Charge efficiency of plasma anodisation, worked out with two states

Student: I want to grow 50 nm of SiO₂ on silicon by plasma anodisation at constant current. You claim that the oxide thickness x grows at

dx/dt = f j/(2 z e N),

so that, per unit of ionic charge, O⁻ grows twice as much oxide as O²⁻. But both ions bring one oxygen atom. Why should their charge matter?

Lecturer: Because the current counts charge and the oxide counts atoms. Let me fix the symbols. The current density j is taken as a magnitude, and e is the positive elementary charge. Each ion has charge −z e and contains one O atom, with z = 1 for O⁻ and z = 2 for O²⁻. The fraction f of the current is carried by these ions, and electrons carry the rest. N is the number of SiO₂ formula units per volume of oxide.

Student: And what do you assume about the process?

Lecturer: The silicon is positive, so ions and electrons both move from the plasma side to the silicon, and their currents add. Every ion that enters the oxide crosses it, and its atom ends up in SiO₂. No neutral oxygen contributes, no oxide is removed, and no charge accumulates. At the silicon the reaction is

Si + 2 O^(z−) → SiO₂ + 2z e⁻.

The electrons on the right leave through the external circuit.

Student: That looks like bookkeeping. Can you show me a model in which the factor 2 comes out, instead of being put in by hand?

Lecturer: Take a small patch of interface with area A. It has two states. In state 0 no oxygen is waiting. In state 1 one oxygen atom is waiting for a partner. An ion arrives at random with a constant mean rate a. If it finds state 0, the patch goes to state 1. If it finds state 1, one SiO₂ unit is completed and the patch returns to state 0. Electrons cross the patch at a mean rate b and leave the state alone.

Student: Why not a single state? That would be smaller still.

Lecturer: With a single state, every arrival would have the same effect. Either each ion would complete a unit or none would. SiO₂ needs two atoms that arrive one at a time, so the patch must remember whether one is already there. Two states are the minimum.

Student: Fine. Solve it.

Lecturer: Let p₀ and p₁ be the probabilities of the two states, with p₀ + p₁ = 1. Arrivals fill state 1 from state 0 and empty it again at the same rate:

dp₁/dt = a p₀ − a p₁ = a − 2a p₁.

Starting with no waiting atom, p₁(0) = 0, the solution is

p₁(t) = (1 − e^(−2at))/2.

A unit is completed when an ion arrives in state 1, so the mean completion rate is a p₁. Integrating from 0 to t gives the mean number of completed units,

M(t) = a t/2 − (1 − e^(−2at))/4.

As t grows, p₁ tends to 1/2 and the completion rate tends to a/2. That is the factor 2, and it came from the dynamics of the two states.

Student: I don't trust an average over something that comes in whole units. Can you get M another way?

Lecturer: Count the arrivals directly. After n ions, the number of completed pairs is n/2 for even n and (n − 1)/2 for odd n. In one expression, it is

n/2 − (1 − (−1)ⁿ)/4.

For independent arrivals at constant rate, n follows a Poisson distribution with mean a t. The mean of n is then a t, and the mean of (−1)ⁿ is e^(−2at). That reproduces M(t). For a t = 3, summing the whole pairs over the Poisson distribution gives 1.2506, and the closed form gives 1.2506.

Student: Now where does the charge come in? So far z has not appeared.

Lecturer: It comes in when you ask what current the patch carries. Each ion brings z e and each electron brings e, so the mean current density and the ionic fraction are

j = e (z a + b)/A,
f = z a/(z a + b).

Multiply them, and b drops out: f j = z e a/A. Therefore

a = f j A/(z e).

One completed unit occupies the volume 1/N, so it adds 1/(N A) to the thickness of the patch. The steady growth rate is

dx/dt = (a/2) · 1/(N A) = f j/(2 z e N).

The area A has cancelled. The two-state patch gives the general formula, with no correction to its steady rate.

Student: "Steady" is carrying some weight there. At the start p₁ is zero, so nothing is being completed. Your general formula is wrong at early times.

Lecturer: It depends on what you call oxide. If you count completed units alone, the model lags behind the general formula by (1 − e^(−2at))/4 units, which is less than a quarter of a unit per patch. If you also count the waiting atom as half a unit, the mean amount is

M(t) + p₁(t)/2 = a t/2

for all t. The general statement counts oxygen atoms and divides by two. In that sense the model agrees with it from the first moment.

Adding the waiting atom's share p₁/2 to the completed units M(t) gives the straight line a t/2, plotted here with its two parts against the mean number of arrivals a t, for a patch that starts with no waiting atom. The curve of completed units starts flat and then runs parallel to the line, while the waiting share levels off at a quarter of a unit.

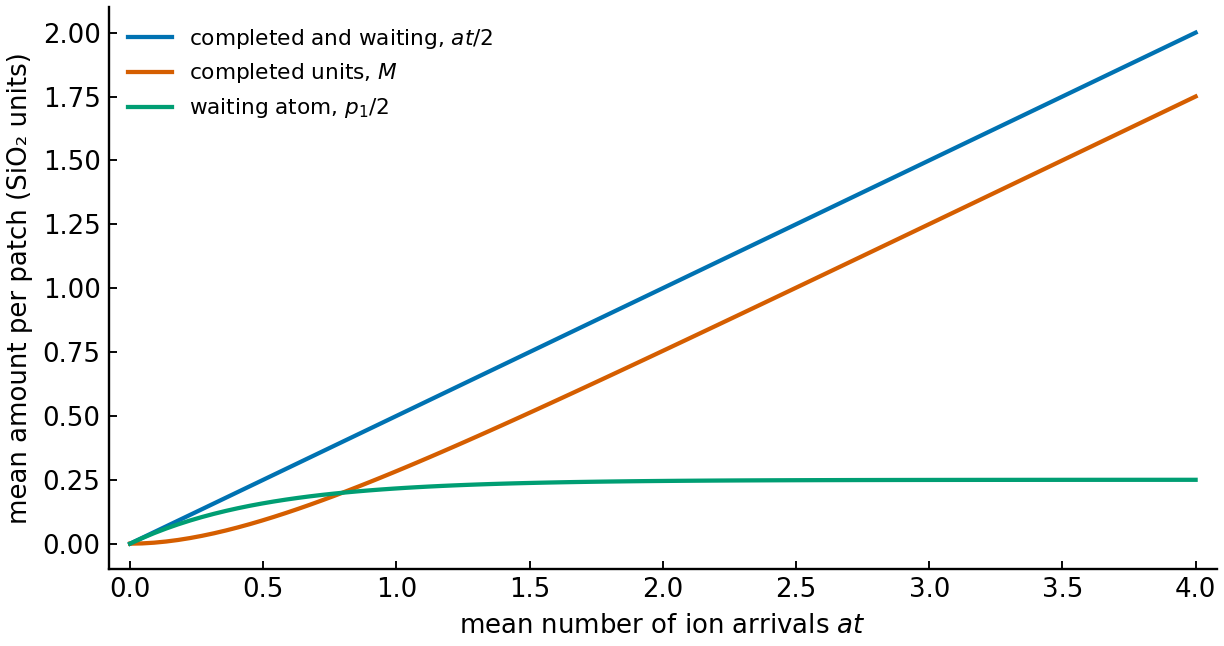

Student: Give me numbers for my film, then.

Lecturer: Let the current density be 1 mA/cm². For the model oxide I assume N = 2.2 × 10²² cm⁻³, an ionic fraction f = 0.1, the same for both ions and constant during growth, and a patch area A = 0.2 nm². The film starts from zero thickness. A patch then needs N A L = 220 completed units to reach L = 50 nm.

For z = 1:
• ion arrivals per patch: 1.25 per second
• growth rate: 0.142 nm/s
• time to reach L: 352 s
• total charge passed: 0.352 C/cm²
• ionic charge passed: 0.0352 C/cm²

For z = 2:
• ion arrivals per patch: 0.624 per second
• growth rate: 0.0709 nm/s
• time to reach L: 705 s
• total charge passed: 0.705 C/cm²
• ionic charge passed: 0.0705 C/cm²

In both cases electrons cross the patch at b = 11.2 per second. The times come from

t = 2 z e N L/(f j).

Student: And if I insist on completed units, does the small model give the same times?

Lecturer: Set M equal to the required number of units and solve for a t. The root is a t = 440.5 mean arrivals, whereas the general statement gives 2 N A L = 440.0. The difference is half an arrival, because the waiting atom is not counted. It adds 0.40 s to the time for z = 1 and 0.80 s for z = 2. The required a t is the same for both ions, so the ratio of their times is still 2.

Student: Here is my real objection. An O²⁻ ion feels twice the force in the same field. Shouldn't it move faster and grow the oxide faster?

Lecturer: The force may affect how the ions move, but you have specified the current. Growth depends on the arrival rate a, and a = f j A/(z e) is fixed once f, j and z are given. At equal f and j, doubling the charge per ion halves the number of ions that arrive.

Student: So if I held the arrival rate fixed instead of the current?

Lecturer: Then both ions would grow oxide at the same rate, a/(2 N A), and the O²⁻ case would pass twice the ionic charge. The comparison per unit charge comes out the same. Divide the growth rate by the ionic current density f j:

growth per ionic charge = 1/(2 z e N).

For the model oxide this is 1.42 × 10⁻⁴ cm³/C for O⁻ and 7.09 × 10⁻⁵ cm³/C for O²⁻. The unit means centimetres of thickness per C/cm² of ionic charge.

Student: Try it with four elementary charges, so I can see it without the units.

Lecturer: Four charges carried by O⁻ mean four ions, four atoms and two SiO₂ units. Four charges carried by O²⁻ mean two ions, two atoms and one SiO₂ unit.

Student: What about a molecular ion O₂²⁻? It also has charge −2e.

Lecturer: It contains two atoms, so it is a different carrier from the O²⁻ in our formula. If both its atoms are incorporated, each molecular ion supplies a complete pair. It brings one atom per elementary charge, just as O⁻ does, and gives the same growth per ionic charge as O⁻. What matters is the number of atoms per charge.

Student: Then I can measure the growth rate and the current, and read off which ion is moving.

Lecturer: Not from those two alone. Rearrange the formula for a single ionic species with one atom per ion:

f/z = 2 e N (dx/dt)/j.

The right side contains what you measure and N. The left side contains f and z as a ratio. The growth rate we found for O⁻ with f = 0.1 would also result from O²⁻ with f = 0.200. To find z you need f from an independent source.

Student: Is there no case in which the growth rate settles it?

Lecturer: There is one. Since ions and electrons carry current in the same sense, f cannot exceed 1. For O²⁻ that means f/z cannot exceed 1/2. If you find f/z greater than 1/2, then under our premises O²⁻ cannot be the sole ionic carrier, while O⁻ remains possible.

Student: One last complaint. You kept f constant over the whole film. Suppose electrons take a larger share as the oxide thickens.

Lecturer: Then apply the rate at each thickness and integrate:

t = (2 z e N/j) ∫₀ᴸ dx/f(x).

As a model, let f(x) = f₀/(1 + x/L), which falls from f₀ at the start to f₀/2 at the final thickness L. The integral is (L/f₀)(1 + 1/2), so the growth time is 3/2 of the time at constant f₀. With f₀ = 0.1 that makes 529 s for O⁻ and 1060 s for O²⁻.

Student: So the time changes, but the factor between the ions doesn't.

Lecturer: Provided f(x) is the same function for both. The factor z stands outside the integral, and the ratio of the times stays 2. If the functions differ, you must compare the two integrals as well.

Student: Then I'd put it this way. The 2 in the denominator is the number of oxygen atoms in SiO₂, z e is the price in charge of each atom, and f is the part of the current that pays for atoms at all.

Lecturer: Yes, and 1/N turns the number of completed units per area into thickness.